# Variational free energy for Yukawa tails on a hard-sphere reference

## Statement

A classical one-component liquid of $N$ particles has number density $\rho$, temperature $T$ and the pair potential

$$u(r)=\sum_i K_i\,\frac{\sigma}{r}\,e^{-\lambda_i(r/\sigma-1)},\qquad \lambda_i>0 ,$$

where $\sigma$ is a fixed length and $K_i$ is the energy of tail $i$ at $r=\sigma$. A positive $K_i$ is a repulsion, a negative $K_i$ an attraction. The reference system consists of hard spheres of diameter $d$ at the same $\rho$ and $T$, with packing fraction $\eta=\pi\rho d^3/6$. Let $x=r/d$ and $\delta=d/\sigma$. In units of $d$ each tail reads

$$w_i(x)=-\varepsilon_i\,\frac{e^{-z_i(x-1)}}{x},\qquad z_i=\lambda_i\delta,\qquad \varepsilon_i=-\frac{K_i}{\delta}\,e^{-\lambda_i(\delta-1)} .$$

Both $z_i$ and $\varepsilon_i$ depend on $d$, because the potential $u(r)$ stays fixed while $d$ varies.

**Bound.** For every $d>0$ at which the hard-sphere reference is a homogeneous fluid,

$$\frac{A}{N}\le\frac{A_{\rm HS}}{N}+\frac{A_1}{N},\qquad \frac{A_1}{N}=\frac{\rho}{2}\int_d^\infty u(r)\,g(r)\,4\pi r^2\,dr , \tag{1}$$

where $A_{\rm HS}$ and $g$ are the true free energy and radial distribution function of the hard spheres. The lowest right-hand side over $d$ is the Mansoori–Canfield bound.

**Closed form.** With the Percus–Yevick $g$,

$$\frac{A_1}{N}=-12\eta\sum_i\varepsilon_i\,e^{z_i}\,G(z_i),\qquad G(t)=\frac{t\,L(t)}{12\eta\,[L(t)+S(t)e^t]}, \tag{2}$$

$$L(t)=12\eta\left[\left(1+\tfrac{\eta}{2}\right)t+1+2\eta\right],$$

$$S(t)=(1-\eta)^2t^3+6\eta(1-\eta)t^2+18\eta^2t-12\eta(1+2\eta).$$

With the Carnahan–Starling equation of state for the reference,

$$\frac{A_{\rm HS}}{NkT}=\ln(\rho\Lambda^3)-1+f(\eta),\qquad f(\eta)=\frac{\eta(4-3\eta)}{(1-\eta)^2}, \tag{3}$$

where $\Lambda$ is the thermal wavelength. Minimising the sum of (2) and (3) over $d$ gives the closed variational free energy. The inequality is proved below for the true hard-sphere functions. The closed form replaces these by two approximations, so it is an estimate of the bound.

## Premises

1. Statistical mechanics is classical, the energy is a sum of pair terms $u(r)$, and the thermodynamic limit is taken.
2. The hard-sphere correlations obey the Ornstein–Zernike relation with $g(x)=0$ for $x<1$ and the Percus–Yevick closure $c(x)=0$ for $x>1$, where $c$ is the direct correlation function.
3. The reference is a homogeneous fluid with $0<\eta<1$. Its total correlation function $h=g-1$ decays fast enough for the Fourier integrals below, and its structure factor is finite and positive at all real wave numbers.
4. The hard-sphere compressibility factor is $Z=(1+\eta+\eta^2-\eta^3)/(1-\eta)^3$ (Carnahan–Starling).

## Proof of the bound

Let $U$ be the total pair energy and $\beta=1/kT$. Let $\Omega_d$ be the set of configurations in which no two particles are closer than $d$, let $Q_d$ be its volume in configuration space, and let $\langle\cdot\rangle_d$ be the uniform average over it. This is the canonical average of the hard-sphere system. The integrand $e^{-\beta U}$ is nonnegative, so leaving out the configurations outside $\Omega_d$ cannot raise the integral:

$$\int e^{-\beta U}\,d\mathbf r^N\ \ge\ \int_{\Omega_d}e^{-\beta U}\,d\mathbf r^N=Q_d\,\langle e^{-\beta U}\rangle_d\ \ge\ Q_d\,e^{-\beta\langle U\rangle_d}.$$

The last step is Jensen's inequality for the convex exponential function. Both systems have the same factor $1/(N!\Lambda^{3N})$. Multiplying by it and taking $-kT\ln$ reverses the inequality and gives $A\le A_{\rm HS}+\langle U\rangle_d$. By the definition of $g$, the average of a sum of pair terms is $N$ times the integral in (1).

## Reduction of the energy to a Laplace transform

Substitute $r=xd$ in (1). From $\rho d^3=6\eta/\pi$ the prefactor is $2\pi\rho d^3=12\eta$, hence

$$\frac{A_1}{N}=12\eta\int_1^\infty x^2g(x)\sum_i w_i(x)\,dx=-12\eta\sum_i\varepsilon_i e^{z_i}\int_1^\infty x\,g(x)\,e^{-z_ix}\,dx .$$

The factor $1/x$ of the Yukawa form has cancelled one power of $x$. Since $g=0$ for $x<1$, the remaining integral is the Laplace transform

$$G(t)=\int_0^\infty x\,g(x)\,e^{-tx}\,dx$$

at $t=z_i$. It remains to find $G$.

## The Percus–Yevick transform

**Step 1: one-dimensional form.** Define $J(x)=\int_x^\infty s\,h(s)\,ds$, so that $J'(x)=-x\,h(x)$. Integration by parts turns the three-dimensional Fourier transform of $h$ into

$$\rho\hat h(k)=\frac{24\eta}{k}\int_0^\infty x\,h(x)\sin kx\,dx=12\eta\int_{-\infty}^{\infty}J(|x|)\,e^{ikx}\,dx ,$$

with $k$ in units of $1/d$. The Ornstein–Zernike relation is

$$[1-\rho\hat c(k)]\,[1+\rho\hat h(k)]=1 .$$

**Step 2: factorisation.** The function $1-\rho\hat c(k)$ is the inverse structure factor. It is positive for real $k$ by premise 3, and $c$ vanishes beyond $x=1$. Under these conditions the Wiener–Hopf factorisation in Baxter's form gives

$$1-\rho\hat c(k)=\hat Q(k)\hat Q(-k),\qquad \hat Q(k)=1-12\eta\int_0^1q(s)\,e^{iks}\,ds ,$$

with a real function $q$ that vanishes outside $[0,1]$, and with $\hat Q$ free of zeros for $\operatorname{Im}k\ge0$. The Ornstein–Zernike relation becomes

$$\hat Q(k)\,[1+\rho\hat h(k)]=\frac{1}{\hat Q(-k)} .$$

Subtract 1 from both sides, multiply by $e^{-ikx}$ with $x>0$, and integrate over real $k$. On the right, $1/\hat Q(-k)-1$ is analytic in the lower half-plane and tends to zero at large $|k|$. By Jordan's lemma the contour closes there and the integral is zero. The left side then gives, for $x>0$,

$$q(x)=J(x)-12\eta\int_0^1q(s)\,J(|x-s|)\,ds . \tag{4}$$

The right side of (4) is continuous in $x$, and $q=0$ for $x>1$, so $q(1)=0$. Differentiating (4) and using $J'(x)=-xh(x)$,

$$x\,h(x)=-q'(x)+12\eta\int_0^1q(s)\,(x-s)\,h(|x-s|)\,ds,\qquad x>0,\ x\ne1 . \tag{5}$$

**Step 3: the function $q$.** For $0<x<1$ and $0<s<1$ both $x$ and $|x-s|$ are below 1, where $h=-1$. Equation (5) reduces to $q'(x)=ax+b$ with

$$a=1-12\eta\int_0^1q(s)\,ds,\qquad b=12\eta\int_0^1s\,q(s)\,ds .$$

With $q(1)=0$ this integrates to

$$q(x)=\frac a2(x^2-1)+b(x-1).$$

Its moments are $\int_0^1q\,ds=-a/3-b/2$ and $\int_0^1s\,q\,ds=-a/8-b/6$. Therefore

$$a=1+4\eta a+6\eta b,\qquad b=-\tfrac32\eta a-2\eta b .$$

The second equation gives $b=-\tfrac32\eta a/(1+2\eta)$. Inserting this in the first and multiplying by $1+2\eta$ gives $a\,[(1-4\eta)(1+2\eta)+9\eta^2]=1+2\eta$. The bracket equals $(1-\eta)^2$, so

$$a=\frac{1+2\eta}{(1-\eta)^2},\qquad b=-\frac{3\eta}{2(1-\eta)^2}. \tag{6}$$

**Step 4: equation for $xg$.** Put $h=g-1$ in (5). The terms without $g$ combine, by the definitions of $a$ and $b$, to $ax+b-q'(x)$. This is zero for $x<1$ and equals $ax+b$ for $x>1$. Let $F(x)=x\,g(x)$ for $x>0$ and $F(x)=0$ for $x\le0$. For $x>1$ the argument $x-s$ is positive. For $0<x<1$ we have $|x-s|<1$, where $g$ vanishes. In both cases

$$F(x)=(ax+b)\,\theta(x-1)+12\eta\int_0^1q(s)\,F(x-s)\,ds ,$$

where $\theta$ is the unit step function.

**Step 5: Laplace transform.** For $t>0$ the convolution becomes a product:

$$G(t)=\frac{\displaystyle\int_1^\infty(ax+b)e^{-tx}dx}{1-12\eta\,\tilde q(t)},\qquad \tilde q(t)=\int_0^1q(x)e^{-tx}dx . \tag{7}$$

The denominator has no zero for $t>0$. Indeed $q(x)=(x-1)[a(x+1)/2+b]$, and for $x\ge0$ the bracket is at least $a/2+b=1/[2(1-\eta)]>0$. Thus $q<0$ on $[0,1)$ and the denominator exceeds 1.

Since $a+b=(1+\eta/2)/(1-\eta)^2$, the numerator is

$$e^{-t}\,\frac{(a+b)t+a}{t^2}=\frac{L(t)\,e^{-t}}{12\eta(1-\eta)^2t^2}.$$

One integration by parts, with $q(0)=-a/2-b$ and $q(1)=0$, gives

$$\tilde q(t)=-\frac{a/2+b}{t}+\frac{b}{t^2}+\frac{a}{t^3}-e^{-t}\,\frac{(a+b)t+a}{t^3}.$$

Inserting (6) and collecting powers of $t$,

$$1-12\eta\,\tilde q(t)=\frac{S(t)+L(t)e^{-t}}{(1-\eta)^2t^3}.$$

The coefficient of $t^2$ in $S$ is $12\eta(1-\eta)^2(a/2+b)=6\eta(1-\eta)$, that of $t$ is $-12\eta(1-\eta)^2b=18\eta^2$, and the constant is $-12\eta(1-\eta)^2a=-12\eta(1+2\eta)$. Dividing the two expressions and multiplying numerator and denominator by $e^t$ yields $G(t)$ as in (2).

As $\eta\to0$ the result tends to $(1+t)e^{-t}/t^2$, which is the transform of $x$ on $x>1$, as required by $g=1$ outside the core.

## Free energy of the reference

At fixed $T$ and $d$, the relation $P=-(\partial A/\partial V)_{N,T}$ gives $\eta\,f'(\eta)=Z-1$ for the excess part, with $f(0)=0$. Premise 4 gives

$$\frac{Z-1}{\eta}=\frac{4-2\eta}{(1-\eta)^3}=\frac{2}{(1-\eta)^3}+\frac{2}{(1-\eta)^2}.$$

Integration from 0 to $\eta$ gives

$$f(\eta)=\frac1{(1-\eta)^2}+\frac2{1-\eta}-3=\frac{\eta(4-3\eta)}{(1-\eta)^2},$$

which is (3).

## The condition for the optimum

At fixed $\rho$ and $T$ the ideal part of (3) does not depend on $d$. With $\eta_\sigma=\pi\rho\sigma^3/6$ the diameter ratio is $\delta=(\eta/\eta_\sigma)^{1/3}$, and minimising over $d$ is the same as minimising over $\eta$ the function

$$\Phi(\eta)=f(\eta)+\frac{12\eta}{\delta\,kT}\sum_iK_i\,e^{\lambda_i}\,G(\lambda_i\delta;\eta). \tag{8}$$

Here the definitions of $\varepsilon_i$ and $z_i$ were inserted in (2), and the second argument of $G$ displays its packing fraction. Since $\eta/\delta\propto\eta^{2/3}$ and $\eta\,dz_i/d\eta=z_i/3$, the condition $\eta\,\Phi'(\eta)=0$ reads

$$\frac{4\eta-2\eta^2}{(1-\eta)^3}+\frac{12\eta}{\delta\,kT}\sum_iK_ie^{\lambda_i}\left[\frac23G+\frac{z_i}{3}\frac{\partial G}{\partial t}+\eta\frac{\partial G}{\partial\eta}\right]_{t=z_i}=0 . \tag{9}$$

A root with $\Phi''>0$ is a local minimum.

**Entropy.** Let $\rho$ and all parameters of $u$ be independent of $T$, and let $\eta^*$ be the optimum. The excess free energy per particle is $kT\,\Phi(\eta^*)=kT f(\eta^*)+A_1(\eta^*)/N$. Its derivative with respect to $\eta$ is zero at $\eta^*$, so the shift of $\eta^*$ with $T$ does not contribute to the first derivative. The excess entropy per particle is therefore $-k f(\eta^*)$, that of the hard-sphere reference.

## Illustration: a model of liquid aluminium

Liquid aluminium is represented by a model liquid at $T=$ 940 K. Its parameters are assumed: a number density of 53 nm$^{-3}$, a length $\sigma=$ 0.255 nm, and two tails with $K_1=-K_2=$ 0.25 eV, $\lambda_1=$ 12 and $\lambda_2=$ 3. The first tail is repulsive, the second attractive, and $u(\sigma)=0$. A further energy that depends on $\rho$ but not on the particle positions would add the same constant to both sides of (1) and leave the optimum unchanged.

The density gives $\eta_\sigma=$ 0.460. Equation (9) has a root at

$$\eta^*=0.452,\qquad d^*=0.253\ \text{nm},$$

and $\Phi''(\eta^*)$ is positive. The two tails contribute as follows.

| Tail | $z_i$ | $\varepsilon_i$ (eV) | $e^{z_i}G(z_i)$ | $-12\eta^*\varepsilon_ie^{z_i}G(z_i)$ (eV) |
|---|---|---|---|---|
| 1, repulsive | 11.9 | −0.270 | 0.261 | 0.383 |
| 2, attractive | 2.98 | 0.256 | 0.710 | −0.986 |

Comparison with one smaller and one larger packing fraction shows the balance that fixes the diameter.

| $\eta$ | $f(\eta)$ | $A_1/(NkT)$ | $\Phi(\eta)$ |
|---|---|---|---|
| 0.40 | 3.11 | −6.19 | −3.08 |
| 0.452 | 3.98 | −7.45 | −3.47 |
| 0.50 | 5.00 | −8.19 | −3.19 |

The middle row has the lowest $\Phi$ of the three. The closed variational estimate of the excess free energy of the model is $kT\,\Phi(\eta^*)=$ −0.281 eV per atom, and its excess entropy is $-k f(\eta^*)=$ −3.98 $k$ per atom.

The minimum of $\Phi$ lies where the rise of the hard-sphere term $f$ balances the fall of the tail energy $A_1/(NkT)$. The three functions are plotted against the packing fraction $\eta$ of the reference for the model liquid at $T=$ 940 K and $\rho=$ 53 nm$^{-3}$, with $\sigma$ and the two tails fixed at the values above. The vertical line marks the root $\eta^*$ of (9).

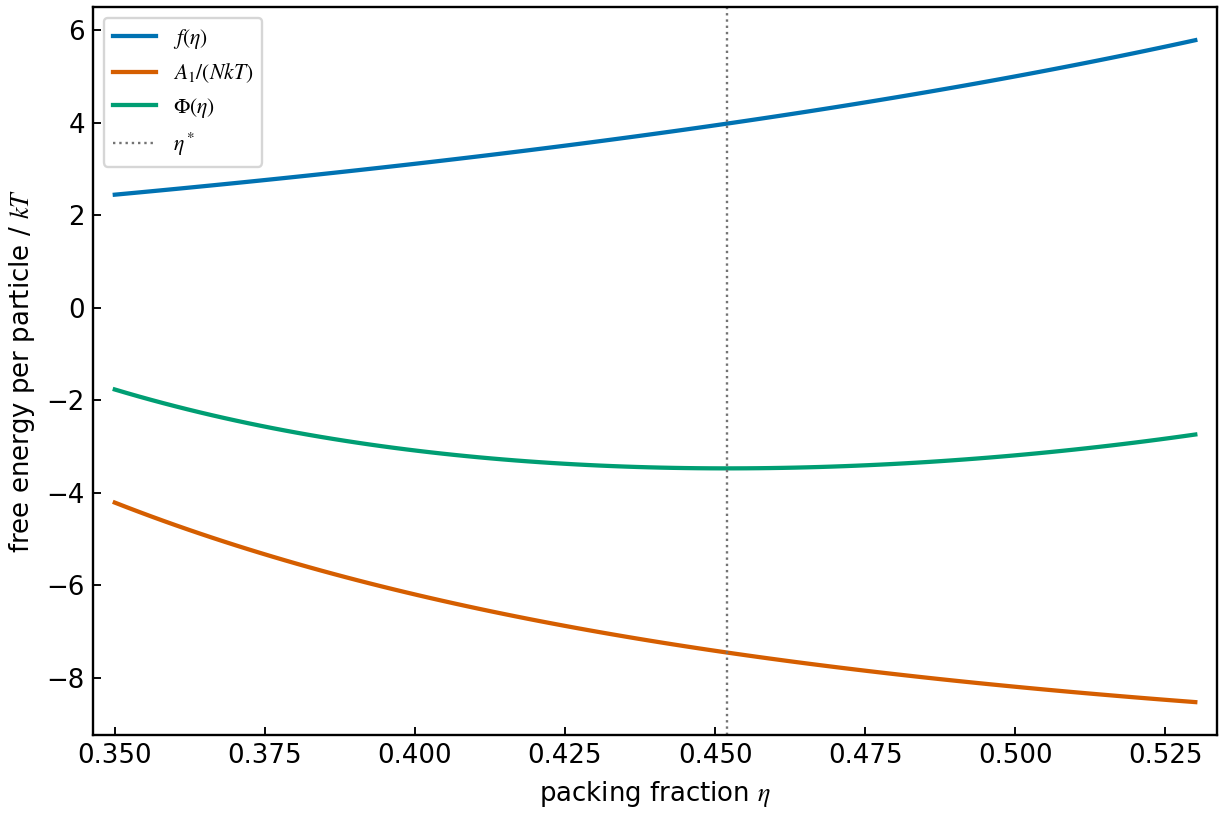

